Missing-contact probability from the lower Poisson tail

Model and statement

A contact hole in an EUV resist is assigned a random number X of absorption events. X has a Poisson distribution with mean N. The hole opens if X exceeds a threshold n, and it is missing if X ≤ n. The threshold is an integer with 1 ≤ n < N, and r = n/N is the threshold as a fraction of the mean, so that 0 < r < 1. If a threshold is specified as a non-integer, n is its integer part, because an integer count exceeds the one exactly when it exceeds the other. Logarithms are natural.

With p_k = e^(−N) N^k/k! the missing-contact probability is

P = p_0 + p_1 + … + p_n.

Two abbreviations are used throughout:

Φ(r) = 1 − r + r ln r,
C = exp[−N Φ(r)].

The function Φ is positive for 0 < r < 1, because Φ(1) = 0 and its derivative ln r is negative on that interval. Hence C < 1.

The result has two parts.

(a) For fixed r and rN → ∞,

P ~ A, with A = exp[−N(1 − r + r ln r)] / [(1 − r) √(2π r N)],

where ~ means that the ratio P/A tends to 1.

(b) For every integer n with 1 ≤ n < N, without any limit,

P ≤ C = exp[−N(1 − r + r ln r)].

Part (b) is the Chernoff bound. It is A without its prefactor, but it needs its own proof, since the prefactor 1/[(1 − r) √(2πrN)] exceeds 1 when r is close enough to 1 at given N.

First derivation: summing the tail downward from the threshold

Step 1. Factor out the last term. Counting down from the threshold with k = n − j gives

P = p_n S, S = Σ (j = 0 to n) a_j,
a_j = n! / [(n − j)! N^j].

The factor n!/(n − j)! is the product n(n − 1)…(n − j + 1). Dividing each of its j factors by N and using n/N = r gives

a_j = r^j (1 − 0/n)(1 − 1/n) … (1 − (j − 1)/n).

Step 2. Bound S from above. Every bracket is at most 1, so a_j ≤ r^j. The sum S has finitely many terms, while the geometric series has infinitely many positive ones. Therefore

S < 1 + r + r² + … = 1/(1 − r).

Step 3. Bound S from below. For numbers x_i between 0 and 1, induction on the number of factors gives Π(1 − x_i) ≥ 1 − Σ x_i. With x_i = i/n and i = 0, …, j − 1,

a_j ≥ r^j [1 − j(j − 1)/(2n)] for j ≤ n.

For j > n the right-hand side is zero or negative, because j(j − 1) ≥ n(n + 1) ≥ 2n. The sum of the right-hand side over all j ≥ 0 is therefore still a lower bound on S. Differentiating the geometric series twice and multiplying by r² gives Σ j(j − 1) r^j = 2r²/(1 − r)³. Hence

S ≥ 1/(1 − r) − r²/[n(1 − r)³] = (1 − δ)/(1 − r),
δ = r²/[n(1 − r)²] = r/[N(1 − r)²].

Step 4. Evaluate p_n. Stirling's formula with Robbins' bounds states, for n ≥ 1,

√(2πn) (n/e)^n < n! < √(2πn) (n/e)^n e^(1/(12n)).

The remaining factors combine as

e^(−N) N^n (e/n)^n = e^(−N + n) r^(−n) = exp[−N(1 − r + r ln r)] = C.

It follows that

e^(−1/(12n)) C/√(2πn) < p_n < C/√(2πn).

Step 5. Multiply the bounds. Since n = rN,

(1 − δ) e^(−1/(12n)) A < P < A.

If δ ≥ 1, the left inequality holds because its left side is not positive. At fixed r, both δ and 1/(12n) tend to zero as rN → ∞, so P/A → 1. This proves part (a). It also shows that A, with its prefactor, is an upper bound at finite N.

Step 6. Obtain the Chernoff bound by weighting the terms. Let 0 < s ≤ 1. For k ≤ n the weight s^(k − n) is at least 1. Inserting it, and then extending the sum to all k, can only increase the sum:

P ≤ Σ (k = 0 to n) p_k s^(k − n) ≤ s^(−n) Σ (k = 0 to ∞) p_k s^k = s^(−n) e^(N(s − 1)).

The logarithm of the last expression is N(s − 1) − n ln s. Its derivative N − n/s vanishes at s = r, and its second derivative n/s² is positive, so s = r gives the minimum. The bound there is r^(−n) e^(−N + n) = C, which proves part (b).

Second derivation: generating function and saddle point

Step 1. Build a generating function for the cumulative probabilities. Let P_m be the probability that X ≤ m, at fixed N, so that P = P_n. For a complex number z with |z| < 1, absolute convergence permits the order of summation to be changed:

G(z) = Σ (m = 0 to ∞) P_m z^m
= Σ (k = 0 to ∞) p_k (z^k + z^(k + 1) + …)
= e^(N(z − 1))/(1 − z).

The last line uses the Poisson generating function Σ p_k z^k = e^(N(z − 1)).

Step 2. Extract the coefficient. Cauchy's formula on a circle z = ρe^(iθ), with 0 < ρ < 1, gives

P_n = (1/2π) ∫ (−π to π) G(ρe^(iθ)) ρ^(−n) e^(−inθ) dθ.

The large exponent is Nz − n ln z. Its derivative N − n/z vanishes at z = r, which lies inside the unit disc. The choice ρ = r therefore sends the circle through the saddle point. Since Nr = n,

P = C J,
J = (1/2π) ∫ (−π to π) exp[n(e^(iθ) − 1 − iθ)] / (1 − re^(iθ)) dθ.

This is an identity at finite n, and the exponential factor C has appeared without an evaluation of n!.

Step 3. Take the limit. Substitute θ = u/√n:

√n J = (1/2π) ∫ (−π√n to π√n) exp[n(e^(iu/√n) − 1 − iu/√n)] / (1 − re^(iu/√n)) du.

At fixed u the exponent tends to −u²/2 and the denominator to 1 − r. To exchange limit and integral, an integrable bound is needed. For |θ| ≤ π,

1 − cos θ = 2 sin²(θ/2) ≥ 2θ²/π²,

because |sin(θ/2)| ≥ |θ|/π there. Also |1 − re^(iθ)| ≥ 1 − r. The modulus of the integrand is thus at most e^(−2u²/π²)/(1 − r), which is integrable over all u and independent of n. Dominated convergence gives

√n J → (1/2π) · 1/(1 − r) · ∫ (−∞ to ∞) e^(−u²/2) du = 1/[(1 − r) √(2π)].

Therefore P ~ C/[(1 − r) √(2πn)] = A, which is part (a).

Step 4. Obtain the Chernoff bound from the same function. The cumulative probabilities do not decrease with m, so P_m ≥ P_n for m ≥ n. At the real point z = r,

G(r) ≥ Σ (m = n to ∞) P_m r^m ≥ P_n r^n/(1 − r).

But G(r) = e^(N(r − 1))/(1 − r). The factors 1/(1 − r) cancel, leaving P ≤ r^(−n) e^(−N + n) = C. This is part (b).

A high-NA EUV hole

Let a model high-NA EUV hole have mean N = 150 and threshold n = 75, hence r = 0.5. It is missing when 75 or fewer events occur. The formulas give:

Exponent N Φ(r): 23.01
Prefactor 1/[(1 − r) √(2πrN)]: 0.0921
Asymptotic probability A: 9.32 × 10⁻¹²
Direct Poisson sum P: 9.20 × 10⁻¹²
Chernoff bound C: 1.01 × 10⁻¹⁰

The ratio P/A is 0.9864. The finite-N inequality of the first derivation requires it to lie between 0.9856 and 1. The Chernoff bound exceeds the direct sum by a factor of 11.0.

The upper bounds A and C are compared with the direct sum P through the ratios A/P and C/P, as the mean rises to N = 150 with the threshold held at n = 75. A/P falls towards 1, while C/P grows. Only for means just above the threshold, where the prefactor exceeds 1, is C the tighter bound.

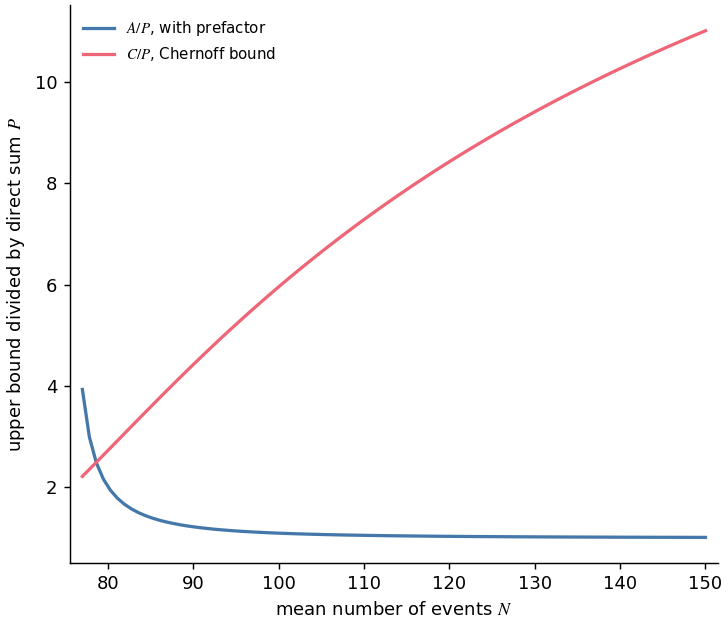

For 1.0 × 10¹⁰ holes with this same probability, linearity of expectation gives an expected number M P = 0.0920 of missing holes. This step does not require the holes to be independent.

The response to a change in mean follows from the same sum. With n held fixed, dp_k/dN = p_(k − 1) − p_k for k ≥ 1 and dp_0/dN = −p_0. The sum telescopes to dP/dN = −p_n, so

d ln P/d ln N = −N p_n/P = −N/S.

Because S < 1/(1 − r), the magnitude of this slope is greater than N(1 − r) = N − n. For the hole above the slope is −76.0. Raising the mean by a fraction 0.01 at fixed n multiplies the missing probability by 0.466, as obtained from the direct sums at the two means. Here r falls as N rises. Holding r fixed instead would require the threshold to rise in proportion to N.

What each route assumes

Both routes assume that X is Poisson distributed, that the count alone decides whether the hole opens, and that the integer threshold satisfies 1 ≤ n < N. Part (b) needs no further premise in either route.

For part (a), the first route assumes Robbins' bounds on n! and uses the positivity of the terms. Its inequalities hold at finite N. They give P/A → 1 whenever n → ∞ and r/[N(1 − r)²] → 0, so r may vary along the sequence if these two conditions hold. At fixed r < 1, the second condition follows from the first.

The second route assumes the closed form of the Poisson generating function, its analyticity inside the unit disc, Cauchy's coefficient formula and dominated convergence. It does not use Stirling's formula. Its limit is taken at fixed r, which keeps the pole of G at z = 1 a fixed distance from the saddle point at z = r. As written, it establishes the limit of P/A but gives no error bound at finite N.